# Melt threshold fluence for a surface-absorbed rectangular pulse

## Problem and result

Premises:

- A solid fills $x>0$ and has the uniform temperature $T_0$ at $t=0$.
- Thermal conductivity $K$, density $\rho$, specific heat $c$, reflectivity $R$ and absorption coefficient $\alpha$ are constant. The thermal diffusivity is $D=K/\rho c$.
- Illumination is laterally uniform, and heat flows along $x$ by Fourier's law.
- The pulse is rectangular, with length $\tau$ and incident fluence $F$. The absorbed flux is $q=(1-R)F/\tau$ for $0<t<\tau$ and zero afterwards.
- Absorbed light becomes heat at once, at the depth where it is absorbed. The surface loses no heat.
- Melting starts when the temperature reaches $T_m>T_0$. The threshold is the fluence at which the highest temperature, over all depths and times, equals $T_m$. No liquid has formed up to that point, so latent heat does not enter.

Notation: $\theta=T-T_0$, $\Delta T=T_m-T_0$, heat diffusion length $\ell=\sqrt{D\tau}$, and $b=\alpha\ell$. Subscripts $x$ and $t$ denote partial derivatives. Surface absorption means the limit $b\to\infty$, in which the incident threshold fluence is

$$F_{\rm th}=\frac{(T_m-T_0)\sqrt{\pi K\rho c\,\tau}}{2(1-R)}. \tag{1}$$

## Route 1: scaling and a similarity solution

**Boundary-value problem.** Let the absorbed power enter as a flux through the surface:

$$\theta_t=D\theta_{xx},\qquad -K\theta_x(0,t)=q,\qquad \theta(x,0)=0, \tag{2}$$

with $\theta\to0$ at large depth. The temperature at $t\le\tau$ does not depend on the later switch-off, so first leave the flux on indefinitely.

**Uniqueness.** Take solutions that, with their gradients, decay at depth and are square integrable. The difference $w$ of two such solutions starts at zero and has $w_x(0,t)=0$. Integration by parts gives

$$\frac{d}{dt}\int_0^\infty w^2\,dx=-2D\int_0^\infty w_x^2\,dx\le0,$$

so $w=0$.

**Scaling.** If $\theta(x,t)$ solves (2), so does $\lambda^{-1}\theta(\lambda x,\lambda^2t)$ for any $\lambda>0$. By uniqueness the two are equal. Choosing $\lambda\propto t^{-1/2}$ shows that $\theta$ is $\sqrt t$ times a function of $x/\sqrt t$. Write

$$\theta=\frac{2q\sqrt{Dt}}{K}\,f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}}. \tag{3}$$

Thus $\theta(0,\tau)\propto q\sqrt\tau\propto F/\sqrt\tau$. The prefactor requires $f(0)$.

**Reduction.** The derivatives of (3) are

$$\theta_t=\frac qK\sqrt{\frac Dt}\,(f-\eta f'),\qquad \theta_x=\frac qK f',\qquad \theta_{xx}=\frac{q\,f''}{2K\sqrt{Dt}}.$$

Problem (2) becomes

$$f''+2\eta f'-2f=0,\qquad f'(0)=-1,\qquad f(\infty)=0. \tag{4}$$

**Solution.** Differentiating (4) gives $f'''+2\eta f''=0$, so $f''=Ae^{-\eta^2}$. Integrate once, using $f'(0)=-1$:

$$f'=-1+\frac{\sqrt\pi}{2}A\operatorname{erf}\eta .$$

Decay at depth requires $f'(\infty)=0$. Hence $A=2/\sqrt\pi$ and $f'=-\operatorname{erfc}\eta$. Equation (4) itself then supplies $f=\tfrac12f''+\eta f'$:

$$f(\eta)=\frac{e^{-\eta^2}}{\sqrt\pi}-\eta\operatorname{erfc}\eta,\qquad f(0)=\frac1{\sqrt\pi}. \tag{5}$$

Since $\int_0^\infty f\,d\eta=\tfrac14$, the stored heat per area is $\rho c\int_0^\infty\theta\,dx=qt$, equal to the energy absorbed.

**Location of the maximum.** During the pulse $\theta_x<0$, so the surface is the hottest plane. Its temperature rises as

$$\theta(0,t)=\frac{2q\sqrt t}{\sqrt{\pi K\rho c}}. \tag{6}$$

For $t>\tau$, add the solution for a flux $-q$ starting at $\tau$. The gradient is then

$$\theta_x=-\frac qK\left[\operatorname{erfc}\frac{x}{2\sqrt{Dt}}-\operatorname{erfc}\frac{x}{2\sqrt{D(t-\tau)}}\right]\le0,$$

so the surface stays hottest. Its excess temperature is proportional to $\sqrt t-\sqrt{t-\tau}$, which decreases. The maximum therefore lies at $x=0$, $t=\tau$.

**Threshold.** Put $\theta(0,\tau)=\Delta T$ and $q=(1-R)F_{\rm th}/\tau$ in (6):

$$\Delta T=\frac{2(1-R)F_{\rm th}}{\sqrt{\pi K\rho c\,\tau}}.$$

Solving for $F_{\rm th}$ gives (1). An equivalent form is

$$(1-R)F_{\rm th}=\rho c\,\Delta T\cdot\frac{\sqrt\pi}{2}\,\ell .$$

The absorbed threshold energy would heat a layer of thickness $\sqrt\pi\,\ell/2$ uniformly from $T_0$ to $T_m$.

## Route 2: superposition of instantaneous sources

**Source problem.** Keep $\alpha$ finite. Deposit the heat in the volume by the Beer–Lambert law, below an insulating surface:

$$\rho c\,\theta_t=K\theta_{xx}+q(t)S(x),\qquad S(x)=\alpha e^{-\alpha x},\qquad \theta_x(0,t)=0. \tag{7}$$

Here $q(t)$ is the absorbed flux at time $t$, and $\int_0^\infty S\,dx=1$.

**Kernel.** In an infinite medium, release an energy $Q$ per area on the plane $x=0$. The initial profile is $(Q/\rho c)\,\delta(x)$. After a time $s$, its Fourier component of wavenumber $k$ has decayed by $e^{-Dk^2s}$. The profile is then $(Q/\rho c)\,g(x,s)$, with

$$g(x,s)=\frac1{2\pi}\int_{-\infty}^{\infty}e^{ikx-Dk^2s}\,dk=\frac{e^{-x^2/4Ds}}{\sqrt{4\pi Ds}}.$$

**Images.** Pair each source at $x'$ with an equal source at $-x'$. The sum is even in $x$, so no heat crosses $x=0$. Add the contributions of all depths and release times:

$$\theta(x,t)=\frac1{\rho c}\int_0^t q(t')\,P(x,t-t')\,dt', \tag{8}$$

$$P(x,s)=\int_0^\infty S(x')\,\bigl[g(x-x',s)+g(x+x',s)\bigr]\,dx'.$$

**Hottest plane.** Differentiate $P$ and integrate by parts in $x'$:

$$P_x=\int_0^\infty S'(x')\,\bigl[g(x-x',s)-g(x+x',s)\bigr]\,dx'.$$

For $x,x'>0$ the bracket is positive and $S'<0$. Hence $P_x<0$, and the surface is hottest for any $q(t)\ge0$.

**Depth integral.** At $x=0$ substitute $x'=2\sqrt{Ds}\,v$ and $u=\alpha\sqrt{Ds}$. Then $P(0,s)=\alpha W(u)$, where completing the square gives

$$W(u)=\frac2{\sqrt\pi}\int_0^\infty e^{-v^2-2uv}\,dv=e^{u^2}\operatorname{erfc}u. \tag{9}$$

The integral shows that $W$ falls monotonically from 1 to 0, with $uW\to1/\sqrt\pi$ at large $u$. The closed form gives $W'=2uW-2/\sqrt\pi$.

**Time integral.** For the rectangular pulse, (8) integrates $W$ over ages $s$ from $\max(0,t-\tau)$ to $t$. During the pulse this window grows. Afterwards it keeps its width and moves towards smaller $W$. The peak is therefore at $t=\tau$. With $ds=2u\,du/\alpha^2D$,

$$\theta(0,\tau)=\frac{q}{K\alpha}\int_0^b2uW\,du=\frac{q}{K\alpha}\left[\frac{2b}{\sqrt\pi}-1+W(b)\right].$$

Factor out the first term and insert $q=(1-R)F/\tau$:

$$\theta(0,\tau)=\frac{2(1-R)F}{\sqrt{\pi K\rho c\,\tau}}\,H(b),\qquad H(b)=1-\frac{\sqrt\pi}{2b}\bigl[1-W(b)\bigr]. \tag{10}$$

**Threshold.** Setting $\theta(0,\tau)=\Delta T$ gives the threshold at finite absorption depth,

$$F_\alpha=\frac{\Delta T\sqrt{\pi K\rho c\,\tau}}{2(1-R)\,H(b)}. \tag{11}$$

As $b\to\infty$, $H\to1$ and (11) becomes (1).

**Bounds.** Since $0<W<1$, equation (10) gives, for $b>\sqrt\pi/2$,

$$1<\frac{F_\alpha}{F_{\rm th}}<\frac{1}{1-\sqrt\pi/2b}. \tag{12}$$

Equation (1) is thus a lower bound on $F_\alpha$, and the relative excess is $\sqrt\pi/2b$ to leading order in $1/b$.

For $b\to0$, the expansion $W=1-2b/\sqrt\pi+b^2+\dots$ gives $H\simeq\sqrt\pi\,b/2$. Then $F_\alpha\to\rho c\,\Delta T/[\alpha(1-R)]$, independent of $\tau$. The square-root law belongs to large $b$.

## Numbers for an ArF pulse

Take a pulse of 20 ns at 193 nm and $T_0$ = 300 K. The photon energy is 6.42 eV. It exceeds the InP band gap of 1.35 eV (compiled room-temperature value, Wing 2021), so interband absorption in InP is energetically allowed.

For the heating, a model semiconductor stands in for InP, with these assumed parameters:

- $K$ = 30 W/(m K), $\rho$ = 5000 kg/m³, $c$ = 350 J/(kg K);
- $T_m$ = 1300 K;
- $R$ = 0.5 and absorption depth $1/\alpha$ = 10 nm.

The following results are the model's, not measured properties of InP. The diffusivity is 0.171 cm²/s.

| $\tau$ (ns) | $\ell$ (nm) | $b$ | $F_{\rm th}$, eq. (1) (mJ/cm²) | $F_\alpha$, eq. (11) (mJ/cm²) | Excess of $F_\alpha$ (%) |
|---|---|---|---|---|---|
| 5 | 293 | 29.3 | 90.8 | 93.6 | 3.1 |
| 20 | 586 | 58.6 | 181.6 | 184.4 | 1.5 |
| 80 | 1170 | 117 | 363.2 | 366.0 | 0.76 |

At 20 ns the surface-absorption threshold is 182 mJ/cm², and the finite absorption depth raises it by 1.5 %. Each fourfold increase of $\tau$ doubles $F_{\rm th}$ and about halves the relative excess.

Compared with the square-root law (1), the threshold $F_\alpha$ of (11) lies higher at every pulse length and approaches it for long pulses, as the plot shows for absorption depths of 10 nm, 100 nm and 1000 nm with the other model parameters unchanged. The curve for 10 nm stays close to $F_{\rm th}$ throughout the nanosecond range. For 1000 nm, short pulses have $\ell\ll1/\alpha$, and the threshold levels off towards $\rho c\,\Delta T/[\alpha(1-R)]$ = 350 mJ/cm², independent of $\tau$.

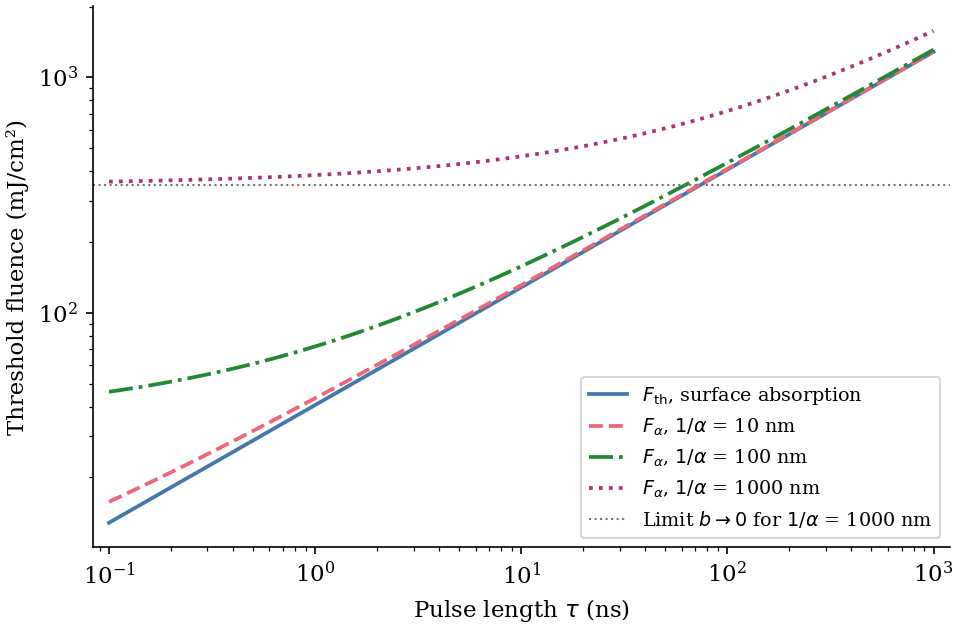

## What each route assumes

**Both** use the opening premises. Constant coefficients make the heat equation linear. Constant $R$ makes the absorbed flux follow the incident pulse. The half-space and the uniform illumination remove sample thickness and beam width from the problem.

**Route 1** adds:

- Surface absorption from the start, as a boundary condition. The rescaling would turn a finite $\alpha$ into $\lambda\alpha$ and so change the problem.
- A flux that is constant from switch-on, so that the boundary condition survives the rescaling.
- Decay at depth, from which uniqueness follows.

These fix the exponent of $\tau$ before any differential equation is solved.

**Route 2** adds:

- An insulating plane surface, which sets the sign and strength of the image.
- An exponential deposition profile, used for the closed form (9).
- The limit $b\to\infty$, taken last, so that (12) bounds the effect of a finite absorption depth.

Route 2 needs no scale invariance, and the pulse shape first enters in the time integral. For $\alpha\to\infty$, $P(0,s)\to1/\sqrt{\pi Ds}$, and (8) gives for any pulse shape

$$\theta(0,t)=\frac1{\sqrt{\pi K\rho c}}\int_0^t\frac{q(t')}{\sqrt{t-t'}}\,dt'. \tag{13}$$

For a fixed shape stretched to duration $\tau$, write $q=(1-R)(F/\tau)\,p(t/\tau)$ with $\int p(y)\,dy=1$. Substituting $t'=\tau y$ in (13) shows that the peak temperature rise is proportional to $F/\sqrt\tau$. The threshold therefore scales as $\sqrt\tau$ for each such shape. The factor $\tfrac12$ in (1) belongs to the rectangle, for which $\int_0^1(1-y)^{-1/2}\,dy=2$.